## Problem and premises

A coherent stack grown on (001) Si has $N$ = 4 periods. Each period is a SiGe layer of thickness $t_2$ = 8 nm and Ge fraction 0.25 beneath a Si sheet of thickness $t_1$ = 6 nm. The stack is cut to a bar of length $L$ along $x\parallel[110]$ and width $W$ along $y$, with $z$ the growth direction. Find the strain of the Si sheets, its limits in each parameter, and the crossovers.

Index 1 denotes Si and index 2 SiGe. The total thicknesses are $h_i=Nt_i$, the period is $p=t_1+t_2$, the height is $H=Np$, and $f=t_2/p$. Elasticity is linear, all layers stay bonded, and tension is positive. Strains are measured from the Si lattice, so the stress-free strains are $e_1=0$ and $e_2=e$, where $e=(a_2-a_1)/a_1>0$ is the misfit of the lattice constants.

For Si we use the compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018). The SiGe is a model solid with an assumed misfit $e$ = 0.01 and with all stiffness constants equal to those of Si times an assumed factor $k$ = 0.9. The two materials then have equal Poisson ratios. All strains, stresses and crossovers below are results of this model.

The biaxial modulus, the Young's modulus along [110], the in-plane Poisson ratio and the transverse shear modulus of Si are

$$M_1=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad \frac1{E_1}=\frac1{2M_1}+\frac1{4C_{44}},\qquad \nu=1-\frac{E_1}{M_1},\qquad G_1=C_{44}.$$

They give $M_1$ = 180 GPa, $E_1$ = 169 GPa and $\nu$ = 0.0625. With $\nu'$ the Poisson ratio between $x$ and $z$, Hooke's law along the bar reads

$$\sigma_{xx}=E_i(\varepsilon_{xx}-e_i)+\nu\sigma_{yy}+\nu'\sigma_{zz}.\tag{1}$$

## 1. Dimensional analysis

The misfit is the single load of a linear problem, so every strain is proportional to $e$, and $e$ has no crossover within these premises. A strain is dimensionless, so moduli and lengths enter as ratios. The mean Si strain therefore has the form

$$\langle\varepsilon_1\rangle=e\,\Phi\!\left(k,\ \frac{t_2}{t_1},\ N,\ \frac Lp,\ \frac Wp;\ \frac{C_{12}}{C_{11}},\ \frac{C_{44}}{C_{11}}\right).$$

Shrinking all lengths by a common factor leaves strains and stresses unchanged. Every crossover length is $p$ times a function of the ratios.

## 2. The long, straight, free bar

Take a bar detached from the substrate, with free side, top and bottom faces and no net axial force. End couples keep it straight. Far from the ends the state is independent of $x$, and coherence makes $\varepsilon_{xx}$ one constant $\varepsilon$ over the section.

A cut at fixed $y$ isolates a part with free outer faces, so $\sigma_{yy}$ has no net force or moment on that cut. Likewise $\sigma_{zz}$ has no net force on a cut at fixed $z$. Since $\nu$ and $\nu'$ are common to all layers, the last two terms of (1) drop out of the integral over the section. Zero axial force then requires

$$E_1h_1\,\varepsilon+E_2h_2\,(\varepsilon-e)=0.$$

**The Si sheets acquire the tensile strain**

$$\boxed{\varepsilon_1=e\,\frac{E_2h_2}{E_1h_1+E_2h_2}=e\varphi},\qquad \varphi=\frac r{1+r},\qquad r=\frac{E_2h_2}{E_1h_1}=k\,\frac{t_2}{t_1}.\tag{2}$$

The SiGe keeps the elastic strain $\varepsilon_2=-e(1-\varphi)$. Equation (2) holds for any width with free sidewalls, and $\Phi$ has reduced to a function of the single group $r$.

For the setting, $r$ = 1.20 and $\varphi$ = 0.545. Hence $\varepsilon_1$ = 0.545 % and $\varepsilon_2$ = −0.455 %.

## 3. Stiffness ratio

Expanding (2) as a geometric series in $r$ or $1/r$ gives

$$r\ll1:\quad \varepsilon_1=er\,(1-r+\dots),\qquad\qquad r\gg1:\quad \varepsilon_1=e\left(1-\frac1r+\frac1{r^2}-\dots\right).$$

For small $r$ the Si fixes the common length and the SiGe holds the misfit. For large $r$ the Si is stretched towards the SiGe lattice constant. The asymptotes $er$ and $e$ cross at $r=1$, where the misfit is shared equally. This corresponds to $t_2=t_1/k$ = 6.67 nm, so the setting lies above the crossover.

The sensitivity is $d\ln\varepsilon_1/d\ln r=1-\varphi$. It falls from 1 to 0 between the two regimes and equals 0.455 here.

For a small modulus contrast, write $\varphi=kf/[1+(k-1)f]$ and expand:

$$\varphi=f+f(1-f)(k-1)-f^2(1-f)(k-1)^2+\dots$$

Equal moduli give the thickness fraction $f$ = 0.571. The linear term brings this to 0.547, against the full value 0.545.

## 4. Number of periods: bending

Remove the end couples, so that $\varepsilon_{xx}=\varepsilon_0+\kappa(z-z_n)$. Here $z_n$ is the stiffness-weighted centroid. Put $K=E_1h_1+E_2h_2$, so that $E_2h_2=K\varphi$.

The centroid $z_1$ of the Si lies $p/2$ above the centroid $z_2$ of the SiGe. Therefore

$$z_1-z_n=\varphi p/2,\qquad z_2-z_n=-(1-\varphi)p/2.$$

The lateral stresses drop out of both force and moment by the cuts of part 2. Force balance gives $\varepsilon_0=e\varphi$, and moment balance gives

$$\kappa D=eE_2h_2(z_2-z_n),\qquad D=\int E\,(z-z_n)^2\,dz.$$

The layers of material $i$ have the variance $[(N^2-1)p^2+t_i^2]/12$ about their own centroid. The parallel-axis theorem then yields

$$D=\frac{Kp^2}{12}\left[N^2-1+(1-\varphi)(1-f)^2+\varphi f^2+3\varphi(1-\varphi)\right]=\frac{Kp^2}{12}(N^2-\delta),$$

with $\delta=(\varphi-f)(3\varphi+f-2)$, which equals −0.00540 here. The curvature and the mean Si strain $\varepsilon_0+\kappa(z_1-z_n)$ follow:

$$\kappa=-\frac{6e\varphi(1-\varphi)}{p\,(N^2-\delta)},\qquad \langle\varepsilon_1\rangle=e\varphi\left[1-\frac{3\varphi(1-\varphi)}{N^2-\delta}\right].\tag{3}$$

The negative sign means that the top sheet is the least stretched. The bottom and top sheets lie $(N-1)p$ apart, so their strain difference relative to $e\varphi$ is

$$\Delta=\frac{6(1-\varphi)(N-1)}{N^2-\delta}=\frac{6(1-\varphi)}N\left(1-\frac1N+\dots\right).$$

**Small $N$.** A single bilayer loses 74.0 % of the strain (2). The loss is one half at $N^2=\delta+6\varphi(1-\varphi)$, or $N$ = 1.22, between one and two periods.

**Large $N$.** The mean loss falls as $N^{-2}$, while the spread between sheets falls as $N^{-1}$. The spread stays below one tenth from $N$ = 27 on.

**The setting.** The radius of curvature is 15.1 µm, the mean loss is 4.65 %, and $\Delta$ = 0.511. The strain at mid-thickness runs from 0.660 % in the bottom sheet to 0.381 % in the top sheet.

## 5. Length: load transfer at the cut ends

Each layer is free of axial stress at a cut end, so the strain (2) has to build up through shear. We use a shear-lag model with these premises:

- The stack is periodic in $z$ and does not bend.
- The stresses retained are $\sigma_{xx}$, uniform through each layer, and $\sigma_{xz}$.
- The shear strain is $\partial u/\partial z$, where $u$ is the axial displacement.

Equilibrium makes the shear stress linear across each layer, with magnitude $\tau$ at both faces. Integrating the shear strain shows that a face displacement differs from the layer mean $u_i$ by $\tau t_i/(6G_i)$. Thus

$$u_2-u_1=c\,\tau,\qquad c=\frac16\left(\frac{t_1}{G_1}+\frac{t_2}{G_2}\right).$$

Let $P$ be the force per unit width in one Si sheet, and let a prime on $P$ or $u_i$ denote $d/dx$. Then $P=E_1t_1u_1'$, $-P=E_2t_2(u_2'-e)$ and $P'=-2\tau$. Eliminating $\tau$ and the displacements gives

$$P''=-\frac2c\left(e-\frac{P}{\varphi E_1t_1}\right).$$

Define the mean moduli $\bar E=K/H$ and $\bar G=p/(t_1/G_1+t_2/G_2)$. With $P=0$ at $x=\pm L/2$, the solution is

$$\varepsilon_1(x)=e\varphi\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right],\qquad \lambda=\sqrt{\frac{c\,\varphi E_1t_1}2}=p\sqrt{\frac{\varphi(1-\varphi)}{12}\,\frac{\bar E}{\bar G}}.$$

Its mean over the length is

$$\langle\varepsilon_1\rangle=e\varphi\,F(s),\qquad F(s)=1-\frac{\tanh s}s,\qquad s=\frac L{2\lambda}.\tag{4}$$

The expansions of $\tanh s$ give the two limits of the shear-lag factor $F$:

$$s\ll1:\quad F=\frac{s^2}3\left(1-\frac{2s^2}5+\dots\right),\qquad\qquad s\gg1:\quad F=1-\frac1s+\frac{2\exp(-2s)}s-\dots$$

In this model a long bar loses the equivalent of one length $\lambda$ at each end.

The crossover $F=1/2$ lies at $s$ = 1.92. With $\bar E$ = 159 GPa and $\bar G$ = 74.8 GPa, the transfer length is $\lambda$ = 2.94 nm and the crossover length is 11.3 nm.

## 6. Width: same strain, different stress

In a long bar with free sidewalls the width leaves (2) unchanged, but it affects the stress through $\sigma_{yy}$ in (1). Apply the shear-lag model across the width, with $\sigma_{zz}=0$ and $\varepsilon_{xx}=e\varphi$. Eliminating $\sigma_{xx}$ from Hooke's law gives

$$\varepsilon_{yy}=(1+\nu)e_i-\nu e\varphi+\frac{1-\nu^2}{E_i}\,\sigma_{yy}.$$

This is the problem of part 5 with misfit $(1+\nu)e$, moduli $E_i/(1-\nu^2)$ and transfer length $\lambda_y=\lambda/\sqrt{1-\nu^2}$. The mean lateral stress in the Si is therefore $M_1e\varphi\,F(W/2\lambda_y)$, and (1) gives

$$\langle\sigma_{xx}\rangle_1=E_1e\varphi\left[1+\frac{\nu}{1-\nu}\,F\!\left(\frac W{2\lambda_y}\right)\right].\tag{5}$$

Under the shear-lag premise that $\sigma_{yy}$ is uniform through each layer, the limits of $F$ turn this into

$$W\ll\lambda_y:\quad E_1e\varphi\left[1+\frac{\nu W^2}{12(1-\nu)\lambda_y^2}+\dots\right],\qquad W\gg\lambda_y:\quad M_1e\varphi\left[1-\frac{2\nu\lambda_y}W+\dots\right].$$

The stress rises from 0.922 GPa in a narrow bar to 0.983 GPa in a wide one, and is halfway at $W$ = 11.3 nm. For an assumed width of 30 nm it is 0.971 GPa.

A width clamped at its as-grown value is a different boundary condition. With $\varepsilon_{yy}=0$ and $\sigma_{zz}=0$,

$$\sigma_{xx}=\frac{E_i}{1-\nu^2}\left[\varepsilon-(1+\nu)e_i\right].$$

Zero axial force now gives $\varepsilon_1=(1+\nu)e\varphi$, which is 0.580 %. Free sidewalls are thus a needed premise of (2).

## 7. Length: a bar still bonded to the substrate

Take the substrate as rigid and the stack as a homogeneous medium. Retain the axial stress $\bar E(\partial_xu-e\varphi)$ and the shear stress $\bar G\,\partial_zu$. Equilibrium requires

$$\bar E\,\partial_x^2u+\bar G\,\partial_z^2u=0.$$

The boundary conditions are $u=0$ at $z=0$, $\partial_zu=0$ at $z=H$, and $\partial_xu=e\varphi$ at both ends. The Si strain is identified with $\partial_xu$. Separation of variables gives

$$\frac{\partial_xu}{e\varphi}=\sum_{m\ \mathrm{odd}}\frac4{m\pi}\,\sin\frac{m\pi z}{2H}\,\frac{\cosh(mx/\Lambda)}{\cosh(mS)},\qquad \Lambda=\frac{2H}\pi\sqrt{\frac{\bar E}{\bar G}},\qquad S=\frac L{2\Lambda}.$$

Averaging over length and height yields

$$\langle\varepsilon_1\rangle=e\varphi\,g(S),\qquad g(S)=\frac8{\pi^2S}\sum_{m\ \mathrm{odd}}\frac{\tanh mS}{m^3}.\tag{6}$$

**Long bar.** The sum of $m^{-3}$ over odd $m$ is $7\zeta(3)/8$, with $\zeta$ the Riemann zeta function. For $S\gg1$,

$$g=\frac{7\zeta(3)-16\exp(-2S)+\dots}{\pi^2S}.$$

The mean strain falls as $1/L$, because the substrate holds the interior at the Si lattice constant.

**Short bar.** Rescale $x$ by $\sqrt{\bar G/\bar E}$ and mirror the stack in its top face. The normalised strain is then a harmonic function on a rectangle of aspect ratio $2S/\pi$, equal to 1 on the ends and 0 on the other two sides. Adding the solution with the boundary values exchanged gives 1 everywhere, so

$$g(S)+g\!\left(\frac{\pi^2}{4S}\right)=1.$$

Inserting the long-bar expansion gives, for $S\ll1$,

$$g=1-bS+\frac{64S}{\pi^4}\exp\!\left(-\frac{\pi^2}{2S}\right)-\dots,\qquad b=\frac{28\,\zeta(3)}{\pi^4}.$$

**Crossover.** The same identity puts $g=1/2$ at $S=\pi/2$, that is, at $L=\pi\Lambda$. Here $b$ = 0.346, $\Lambda$ = 52.0 nm and $\pi\Lambda$ = 163 nm.

For four assumed lengths, the factors (4) and (6) are:

| $L$ (nm) | End factor $F$ | Substrate factor $g$ |
|---|---|---|
| 10 | 0.450 | 0.967 |
| 40 | 0.853 | 0.867 |
| 160 | 0.963 | 0.508 |
| 640 | 0.991 | 0.139 |

## 8. The window for a bonded bar

Both factors approach 1 when $\lambda\ll L\ll\Lambda$. The extent of this window is

$$\frac\Lambda\lambda=\frac{4\sqrt3\,N}{\pi\sqrt{\varphi(1-\varphi)}},$$

which is independent of the shear moduli and equals 17.7 for the setting.

Take the two leading losses as additive, so that their sum is $2\lambda/L+bL/(2\Lambda)$. Setting its derivative to zero gives the best length and the smallest relative loss:

$$L_*=2\sqrt{\frac{\lambda\Lambda}b},\qquad \text{loss}=2\sqrt{\frac{b\lambda}\Lambda}.$$

At fixed layer thicknesses, $L_*$ grows as $N^{1/2}$ and the loss falls as $N^{-1/2}$. For the four-period model stack, $L_*$ = 42 nm and the loss is 28 %. The bonded bar then has a mean Si strain of 0.39 %, against 0.545 % for the long, straight, free bar.

The mean Si strain in units of $e\varphi$ is plotted against the bar length for $N$ = 4, $t_1$ = 6 nm, $t_2$ = 8 nm and $k$ = 0.9, with the end factor $F$ alone, the substrate factor $g$ alone, and the two losses taken as additive. The factor $F$ rises through one half at $L$ = 11.3 nm, and $g$ falls through one half at 163 nm. The two crossovers lie too close together for a plateau to form, so the estimate $F+g-1$ peaks at only about 0.72, near $L_*$ = 42 nm.

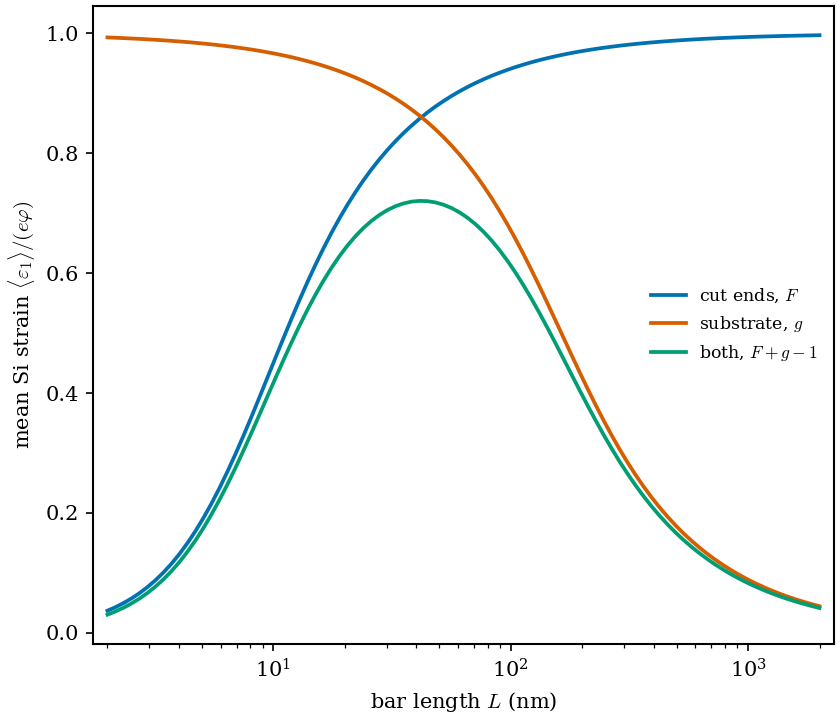

